Does a charge-imbalanced drift region break down at a fixed peak field?

Periodic n-type and p-type columns run along a drift region of length L. Averaged over one lateral period, their dopants leave a net density ΔN, uniform along the length. The claim to examine is

V = E_c L − q|ΔN|L²/(2ε), for q|ΔN|L/ε ≤ E_c.

Here E_c is the field at which the balanced region (ΔN = 0) of the same length breaks down, and ε is the permittivity along the drift direction. The region is fully depleted, its dopants are ionised, and mobile charge is left out. E(z) denotes the magnitude of the laterally averaged vertical field, with z measured from the end where it is largest.

Step 1. Find the field

Pause and predict: what shape does E(z) take?

Averaging Gauss's law over a period removes the lateral flux, because what leaves one side enters at the other. What remains is dE/dz = −q|ΔN|/ε, so the field is a straight line:

E(z) = E_p − q|ΔN|z/ε.

The sign of ΔN decides which end carries the peak E_p. Integrating from 0 to L gives

V = E_p L − q|ΔN|L²/(2ε).

So far nothing has been said about breakdown.

Step 2. Spot the assumption

Pause and predict: which substitution turns this into the claim?

It is E_p = E_c. The peak field at breakdown is taken to be the same with and without imbalance. The whole linear loss rests on this, since the sloping field then lies below E_c everywhere except at one end.

Step 3. Replace it

Avalanche depends on ionisation gathered along the whole path. Take a model in which electrons and holes share one ionisation coefficient, α = A Eⁿ with n > 1, evaluated at the averaged field. Breakdown then occurs when

∫₀ᴸ α dz = 1.

For the balanced region this reads A E_cⁿ L = 1, which fixes A. Define the dimensionless imbalance

r = q|ΔN|L/(εE_c)

and the mean field in units of E_c, m = V/(E_c L) = E_p/E_c − r/2. With u = z/L − 1/2, the breakdown condition becomes

∫ (m − ru)ⁿ du = 1, from u = −1/2 to 1/2.

Pause and predict: to first order in r, does m fall, rise or stay at 1?

Step 4. Expand

The term linear in u integrates to zero. The mean of u² is 1/12, so

mⁿ + n(n − 1)mⁿ⁻²r²/24 + O(r⁴) = 1.

Hence m stays at 1 to first order, and

m = 1 − (n − 1)r²/24 + O(r⁴).

The peak field at breakdown is therefore not fixed. It rises as E_p = E_c(1 + r/2) + O(r²). Put this into the voltage of Step 1: the first correction to the claim is

δV = +E_c L r/2 = +q|ΔN|L²/(2ε).

It cancels the linear loss completely. The reason is that, to first order, the ionisation integral responds to the mean field, and the voltage is that same mean field times L. The loss that survives is quadratic:

V = E_c L [1 − (n − 1)r²/24] + O(r⁴).

Step 5. Put in numbers

Consider a model GaN drift region with L = 10 µm, its c axis along the drift direction, and columns of equal width. The static dielectric constant parallel to c is 10.4 (compiled value, Ioffe Institute). Assumed parameters are a nominal doping of 10¹⁷ cm⁻³ in both columns, E_c = 300 V/µm and n = 7. The magnesium dose is off by 8 percent, and the acceptor density is taken to follow the dose.

Pause and predict: is the averaged imbalance the full 8 percent of the column doping?

It is half of that, because the p columns fill half the period: |ΔN| = 4.00 × 10¹⁵ cm⁻³. This gives r = 0.232, inside the range r ≤ 1.

The model voltages are:

Balanced region: 3000 V
Imbalanced, fixed peak field: 2652 V
Imbalanced, ionisation integral solved numerically: 2960 V

The first correction is δV = +348 V, or 11.6 percent of the balanced voltage. The quadratic term takes back 40.4 V. The numerical solution leaves a net loss of 39.8 V, where the fixed-peak rule predicts 348 V.

Last prediction: double a small dose error. What happens to each loss?

The fixed-peak loss doubles, since it is proportional to r. The ionisation-integral loss quadruples to leading order, since it is proportional to r². The linear law thus belongs to the premise of a fixed peak field; in this laterally averaged model, the ionisation criterion replaces it with a quadratic one.

The fixed-peak rule and the ionisation integral are compared here through the breakdown voltage each gives as the dose error grows, with L = 10 µm, a nominal column doping of 10¹⁷ cm⁻³, a dielectric constant of 10.4, E_c = 300 V/µm and n = 7 held fixed. The fixed-peak voltage falls along a straight line, while the numerical solution starts out nearly flat and then bends down. The quadratic formula follows the numerical solution at small errors and drops below it at large ones.

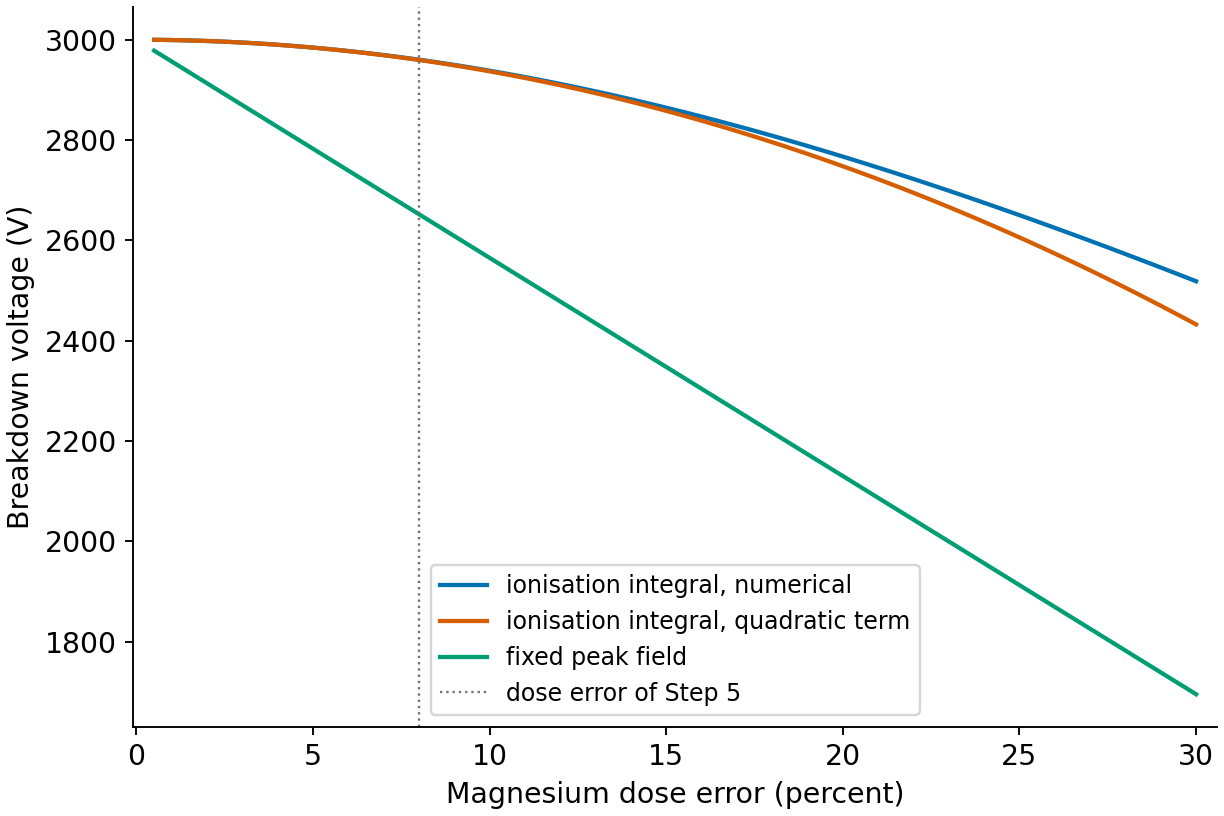

